\section*{Two-magnon scattering: the assumption of harmonic magnon energies}

\textbf{Model.} RbMnF$_3$ is represented by spins $S=5/2$ on a simple cubic lattice (lattice constant 1, $z=6$) with nearest-neighbour exchange, at zero temperature:
\begin{equation}
H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j ,\qquad J>0 .
\end{equation}
Each bond counts once; $i$ lies on sublattice $A$ (spin up), $j$ on sublattice $B$ (spin down). Energies are in units of $J$ wherever numbers appear, and $\hbar=1$. All numbers are the model's.

\textbf{Assumption examined.} The two magnons created by the light have the energies of linear spin-wave theory. Their mutual attraction is kept, but the effect of zero-point fluctuations on each single magnon is dropped.

\subsection*{1. Where the assumption enters}

\textbf{Light operator.} With polarizations $\mathbf e_L,\mathbf e_S$ and unit bond vectors $\mathbf d_{ij}$,
\begin{equation}
R\propto\sum_{\langle ij\rangle}(\mathbf e_L\cdot\mathbf d_{ij})(\mathbf e_S\cdot\mathbf d_{ij})\,\mathbf S_i\cdot\mathbf S_j .
\end{equation}
\begin{itemize}
\item The bonds lie along the cube axes. The fully symmetric part of $R$ is therefore proportional to $(\mathbf e_L\cdot\mathbf e_S)H$. It commutes with $H$ and scatters no light inelastically.
\item Take $\mathbf e_L=(\hat x+\hat y)/\sqrt2$ and $\mathbf e_S=(\hat x-\hat y)/\sqrt2$. Then $x$ bonds enter with weight $+1/2$, $y$ bonds with $-1/2$, $z$ bonds with 0. This is one row of the $E_g$ representation.
\end{itemize}

\textbf{Bosons.} The Holstein--Primakoff expansion reads
\begin{align}
S_i^z&=S-a_i^\dagger a_i, & S_i^+&\simeq\sqrt{2S}\Bigl(1-\frac{a_i^\dagger a_i}{4S}\Bigr)a_i,\\
S_j^z&=-S+b_j^\dagger b_j, & S_j^-&\simeq\sqrt{2S}\Bigl(1-\frac{b_j^\dagger b_j}{4S}\Bigr)b_j .
\end{align}
One bond becomes, to fourth order in the bosons,
\begin{equation}
\mathbf S_i\cdot\mathbf S_j\simeq-S^2+S\,(a^\dagger a+b^\dagger b+ab+a^\dagger b^\dagger)-Q,
\end{equation}
\begin{equation}
Q=a^\dagger a\,b^\dagger b+\tfrac14\bigl(a^\dagger aab+ab^\dagger bb+\text{h.c.}\bigr).
\end{equation}

\textbf{Harmonic energies.} Let $N$ be the number of $A$ sites and set
\[
a_i=N^{-1/2}\sum_k e^{i\mathbf k\cdot\mathbf r_i}a_k,\qquad
b_j=N^{-1/2}\sum_k e^{-i\mathbf k\cdot\mathbf r_j}b_k,\qquad
\gamma_k=\tfrac13(\cos k_x+\cos k_y+\cos k_z).
\]
The equations of motion couple $a_k$ to $b_k^\dagger$ through the matrix
\begin{equation}
JzS\begin{pmatrix}1&\gamma_k\\-\gamma_k&-1\end{pmatrix},
\qquad\text{hence}\qquad \omega_k=JzS\sqrt{1-\gamma_k^2}.
\end{equation}
The largest pair energy, on the surface $\gamma_k=0$, is the free cutoff $2JzS$.

\textbf{Attraction.} On $\gamma_k=0$ the magnons are the bare $a$ and $b$ bosons. Premise for the pair: this bare form is used for all $k$. The light then creates the normalized state
\begin{equation}
|\varphi\rangle=N^{-1/2}\sum_k\varphi_k\,a_k^\dagger b_k^\dagger|0\rangle,\qquad \varphi_k=\cos k_x-\cos k_y .
\end{equation}
In real space it is a superposition of nearest-neighbour pairs. The term $-Ja^\dagger a\,b^\dagger b$ gives each of them the energy $-J$. This row of $E_g$ contains one nearest-neighbour combination, so at zero total momentum the attraction is $V=-J|\varphi\rangle\langle\varphi|$. Let $H_0$ be the energy of the free pair and
\begin{equation}
G_0(\omega)=\langle\varphi|(\omega+i0-H_0)^{-1}|\varphi\rangle .
\end{equation}
For a rank-one $V$ the resolvent sums to
\begin{equation}
I(\omega)\propto-\operatorname{Im}\frac{G_0(\omega)}{1+J\,G_0(\omega)} .
\end{equation}

\textbf{The point of entry.} The assumption sits in $H_0$, which is given the harmonic value $2\omega_k$. If in addition every pair is placed at the cutoff (flat-band premise), $G_0=1/(\omega-2JzS)$ and the pole lies at
\begin{equation}
E_1=J(2zS-1).
\end{equation}
Bond counting for two neighbouring spins, each reduced by one unit, gives the same value: $2(z-1)JS+J[S^2-(S-1)^2]=J(2zS-1)$.

\subsection*{2. The correction}

$E_1$ uses $Q$ for the force between the two magnons. The same $Q$ also acts between one magnon and the zero-point fluctuations of the ground state. That part is now restored.

\textbf{Mean bond energy.} Define, for nearest neighbours,
\begin{equation}
n=\langle a^\dagger a\rangle=\langle b^\dagger b\rangle,\qquad \Delta=\langle a_ib_j\rangle=\langle a_i^\dagger b_j^\dagger\rangle .
\end{equation}
In a Gaussian state that conserves $S^z$, $\langle aa\rangle=\langle a^\dagger b\rangle=0$. Wick's theorem gives
\begin{equation}
\langle a^\dagger a\,b^\dagger b\rangle=n^2+\Delta^2,\qquad \langle a^\dagger aab\rangle=\langle ab^\dagger bb\rangle=2n\Delta,
\end{equation}
so $\langle Q\rangle=(n+\Delta)^2$ and
\begin{equation}
\langle\mathbf S_i\cdot\mathbf S_j\rangle=-S^2+2S(n+\Delta)-(n+\Delta)^2=-(S-n-\Delta)^2 .
\end{equation}

\textbf{Mean-field Hamiltonian.} The coefficient of each bilinear is the derivative of the energy with respect to its average. All four bilinears of a bond receive the same coefficient:
\begin{equation}
J(S-n-\Delta)\,(a^\dagger a+b^\dagger b+ab+a^\dagger b^\dagger).
\end{equation}
This is the harmonic form with $S\to S-n-\Delta$. Every magnon energy is multiplied by one factor, independent of $\mathbf k$:
\begin{equation}
\omega_k\to Z\omega_k,\qquad Z=1-\frac{n+\Delta}{S}.
\end{equation}
The common factor leaves the ground state unchanged, so $n$ and $\Delta$ from the harmonic ground state are already self-consistent.

\textbf{Averages.} Write $\langle a_k^\dagger a_k\rangle=\sinh^2\theta$ and $\langle a_kb_k\rangle=-\sinh\theta\cosh\theta$. The energy of the mode pair, in units of $JzS$, is $\cosh2\theta-1-\gamma_k\sinh2\theta$. Its minimum is at $\tanh2\theta=\gamma_k$. With an overline for the average over the Brillouin zone,
\begin{equation}
n=\frac12\,\overline{\Bigl(\frac1{\sqrt{1-\gamma^2}}-1\Bigr)},\qquad
\Delta=-\frac12\,\overline{\frac{\gamma^2}{\sqrt{1-\gamma^2}}} .
\end{equation}
In the sum the inverse roots combine:
\begin{equation}
n+\Delta=-\frac r2,\qquad r=1-\overline{\sqrt{1-\gamma^2}},\qquad Z=1+\frac r{2S}.
\end{equation}
The pair correlation $\Delta$ is negative and outweighs $n$. The magnons stiffen.

\textbf{Corrected pole.} Replace $2JzS$ by $2ZJzS$ in the flat-band $G_0$ and solve $1+JG_0=0$:
\begin{equation}
\boxed{E_2=J\,(2zS-1+zr)}
\end{equation}

\textbf{Order in $S$.} The attraction $-J$ and the stiffening $+Jzr$ are both of order $S^0$. An expansion that keeps the first must keep the second. The parts of $Q$ that change the number of magnon pairs have matrix elements of order $J$ and energy denominators of order $JS$. They shift the pair energy in second order, by terms of order $J/S$.

\textbf{Lower bound.} From $1-\sqrt{1-\gamma^2}\ge\gamma^2/2$ and $\overline{\gamma^2}=1/z$ follows
\begin{equation}
zr\ge\tfrac12 .
\end{equation}
The stiffening cancels at least half of the downward shift.

\subsection*{3. Size for $S=5/2$, $z=6$}

\textbf{Evaluating $r$.} For $|\gamma|\le1$ the Fourier representation
\begin{equation}
\sqrt{1-\gamma^2}=\int_0^\infty\frac{J_1(t)}t\cos(\gamma t)\,dt
\end{equation}
separates the three directions, since the zone average of $\cos(\gamma t)$ is $J_0(t/3)^3$. Here $J_0,J_1,J_2$ are Bessel functions. Hence
\begin{equation}
r=1-\int_0^\infty\frac{J_1(t)}t\,J_0(t/3)^3\,dt=0.0972,
\qquad Z=1.019.
\end{equation}
The upward shift is $zr=0.583$ in units of $J$. It cancels 58\,\% of the attraction and raises $E_1$ by 2.0\,\%. Since $zr<1$, the pole stays below the harmonic cutoff.

The stiffened pole lies closer to the harmonic cutoff than the unstiffened one at every spin shown, and the gap between the two narrows as $S$ grows. Plotted are $E_1$ and $E_2$, each divided by the cutoff $2JzS$, against $S$ drawn as a continuous variable, with $z=6$ held fixed.

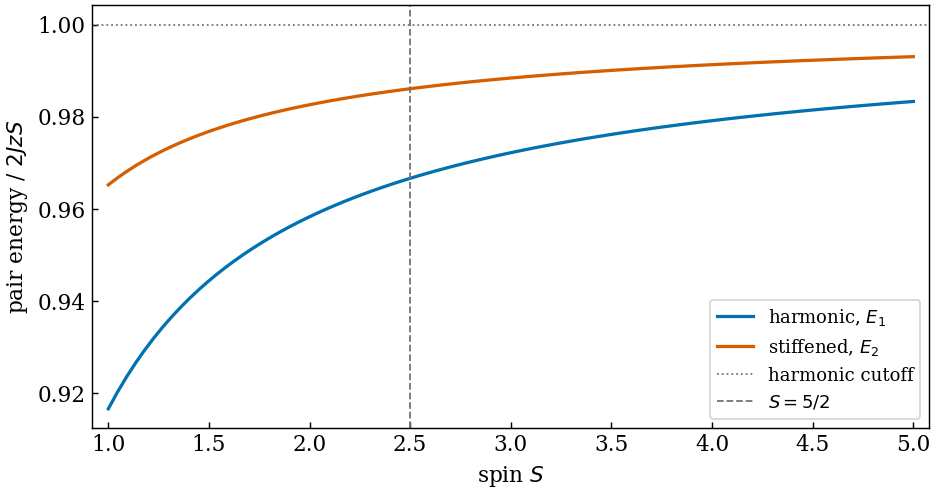

\textbf{Check without the flat band.} Keep the dispersion in $H_0$ and the bare form of the pair state. The first moment of the normalized spectrum is then
\begin{equation}
\langle\varphi|H_0+V|\varphi\rangle=2ZJzS\,c_E-J,\qquad c_E=\overline{\varphi^2\sqrt{1-\gamma^2}} .
\end{equation}
The same Fourier representation, with $s=t/3$, gives
\begin{equation}
c_E=\int_0^\infty\frac{J_1(t)}t\,J_0(s)\bigl\{[J_0(s)-J_2(s)]J_0(s)+2J_1(s)^2\bigr\}\,dt=0.956.
\end{equation}
The attraction lowers the mean by $J$, as it lowers the flat-band pole. The stiffening raises the mean by $Jzr\,c_E$, which is $0.557$ in units of $J$.

\begin{center}
\begin{tabular}{lcc}
\hline
Energies in units of $J$ & flat-band pole & mean with dispersion\\
\hline
harmonic, no attraction & 30.00 & 28.67\\
harmonic, with attraction & 29.00 & 27.67\\
stiffened, with attraction & 29.58 & 28.23\\
\hline
\end{tabular}
\end{center}

\textbf{Consequence for $J$.} Suppose the flat-band formula is used to extract $J$ from a pair energy $E$. The harmonic version gives $J=E/(2zS-1)$, the corrected one $J=E/(2zS-1+zr)$. The harmonic value is too large by the factor
\begin{equation}
1+\frac{zr}{2zS-1}=1.020.
\end{equation}